Dear colleague,

Your cycle gives a silicon surface a dose of Cl₂ and then a dose of Ar⁺. How does the silicon removed per cycle respond when one setting changes and the others stay put? I take six changes:

1. The Cl₂ fluence is doubled.
2. The Ar⁺ fluence is doubled.
3. Both fluences are doubled.
4. Each cycle is split into two shorter ones, each with half of both fluences.
5. The ion energy is raised from 50 eV to 80 eV.
6. Each removed silicon atom carries away 3 chlorine atoms instead of 2, both assumed values, at the same yield per ion.

THE MODEL

The surface has N₀ chlorine sites per area, of which a fraction θ is filled. A Cl₂ molecule fills on average s(1 − θ) sites. An ion removes on average Yθ silicon atoms, so bare sites yield none. Each removed silicon atom takes ν chlorine atoms with it and leaves ν vacant sites, with N₀ unchanged. Chlorine is neither lost nor gained between doses, and Cl₂ alone removes no silicon. Fluences Fn (Cl₂ molecules) and Fi (ions) are counted per area and per cycle.

During the two doses, with F the fluence delivered so far,

dθ/dF = s(1 − θ)/N₀ (Cl₂),
dθ/dF = −νYθ/N₀ (Ar⁺).

Define x = sFn/N₀, y = νYFi/N₀, a = exp(−x) and b = exp(−y). The Cl₂ dose multiplies the vacant fraction by a, and the ion dose multiplies the filled fraction by b. If θ₁ is the coverage just before the ions, periodicity requires

θ₁ = 1 − (1 − bθ₁)a, so θ₁ = (1 − a)/(1 − ab).

Any deviation from this value shrinks by the factor ab in each cycle, so the surface settles into the new steady state after every change. All comparisons below are between steady states.

The silicon removed per area and cycle is the integral of Yθ over the ion fluence:

M = (N₀/ν)θ₁(1 − b) = (N₀/ν)(1 − a)(1 − b)/(1 − ab).

The reciprocal is easier to reason with. Let d(u) = 1/(exp(u) − 1). Then

M = N₀/(νR), R = 1 + d(x) + d(y).

Each dose has its own term, which measures how far that dose falls short of saturation. Since d(u) decreases with u, the smaller of x and y has the larger term.

Take these assumed parameters: N₀ = 10¹⁵ cm⁻², s = 0.4, ν = 2 and Y = 0.5 at 50 eV. Let your doses be Fn = 5 × 10¹⁵ cm⁻² and Fi = 5 × 10¹⁴ cm⁻². Then x = 2 and y = 0.500, so the ion dose is the one further from saturation. The terms are d(x) = 0.157 and d(y) = 1.54, and the model removes M = 1.85 × 10¹⁴ silicon atoms per cm² and cycle.

PREDICTION BY REASONING

Change 1. More Cl₂ lowers d(x), so M rises. Even an unlimited dose can do no more than remove d(x) from R. The gain therefore stays below 6.16 %.

Change 2. More ions lower d(y), so M rises. To bound the gain, write R = d(x) + 1/(1 − b). The ratio (1 − exp(−y))/y is the mean of exp(−t) for t between 0 and y, and it falls as y grows. Multiplying y by r > 1 thus multiplies 1 − b by less than r, and M also grows by less than r. Doubling the ions gives less than twice the removal.

Change 3. The two reductions of R add. If they are fractions p and q of R, the joint gain is (p + q)/(1 − p − q), which exceeds the sum of the separate gains p/(1 − p) and q/(1 − q). Expect more than changes 1 and 2 added together.

Change 4. Put A = exp(−x/2) and B = exp(−y/2). Two short cycles compared with one long cycle give

2M(x/2, y/2)/M(x, y) = 2(1 + AB)/[(1 + A)(1 + B)]
= 1 + tanh(x/4) tanh(y/4).

The second term is positive, so splitting helps at equal total fluence. Because tanh z < z for positive z, the gain is below xy/16, here 6.25 %.

Change 5. Assume that Y is proportional to √E − √E₀, with an assumed threshold E₀ = 20 eV, and that bare sites still yield nothing at the higher energy. Then Y and y grow by the factor r = 1.72. By the argument of change 2, M rises, but by less than this factor.

Change 6. Two effects compete. A larger ν means fewer silicon atoms per chlorine atom, but it also raises y and so lowers R. The sign follows from

νR = νd(x) + ν/(1 − b).

The first term grows with ν. So does the second, because y is proportional to ν and (1 − exp(−y))/y falls with y. Hence M falls. Since R itself decreases, the loss is smaller than the 33.3 % that the prefactor 1/ν alone would give.

PREDICTION BY CALCULATION

For changes 1, 2 and 5, the new M divided by the old is R(old)/R(new). Change 6 has the additional factor ν(old)/ν(new). For change 4 the tanh formula applies directly. Change 3 is that splitting read backwards, starting from the doubled cycle:

M(2x, 2y)/M(x, y) = 2/[1 + tanh(x/2) tanh(y/2)].

The results, relative to the original cycle, are:

1. Cl₂ doubled: M rises by 5.38 %.
2. Ar⁺ doubled: M rises by 55.2 %.
3. Both doubled: M rises by 68.6 %.
4. Cycle split in two: the removal for the same total fluences rises by 5.75 %.
5. Ion energy raised: M rises by 42.8 %.
6. More chlorine per silicon atom: M falls by 12.3 %.

Each value lies within the bound found by reasoning. They are results of the model with its assumed parameters.

For these doses, the ion side gives the stronger response: doubling Ar⁺ gains more than doubling Cl₂. Splitting the cycle also gains more than doubling Cl₂, and it does so without any increase in the total fluence of either species.

The fluence factor g multiplies the Cl₂ fluence, the Ar⁺ fluence or both, and the plot shows the steady-state M relative to the original cycle, g = 1, where x = 2 and y = 0.500. N₀, s, ν and Y are held fixed, as is any fluence that is not multiplied. Above g = 1 the Cl₂ curve soon levels off, while the Ar⁺ curve keeps rising and the curve for both fluences lies highest.

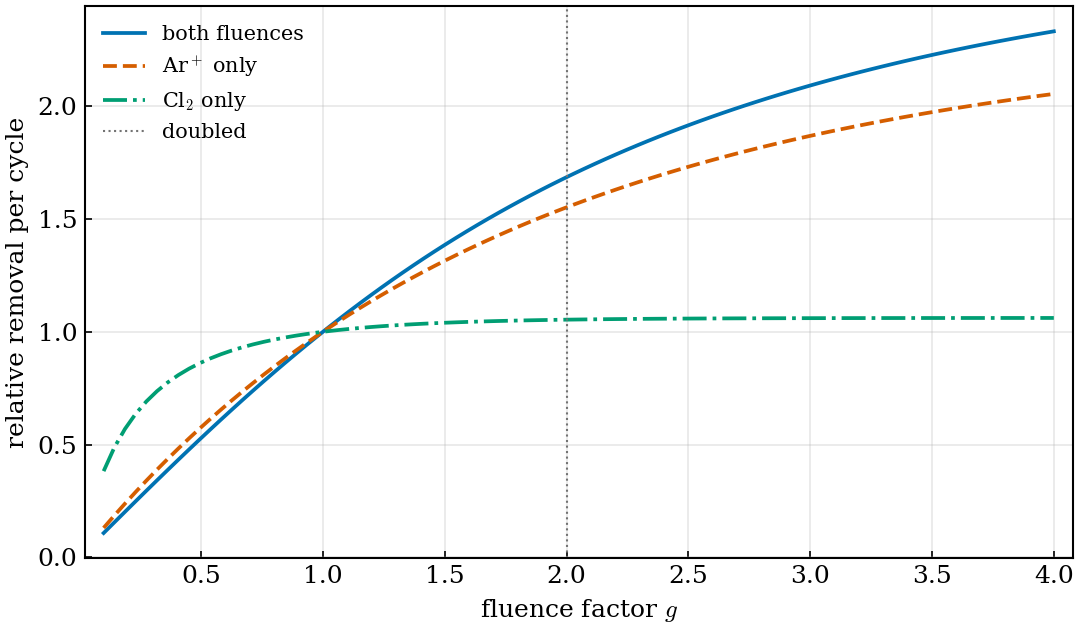

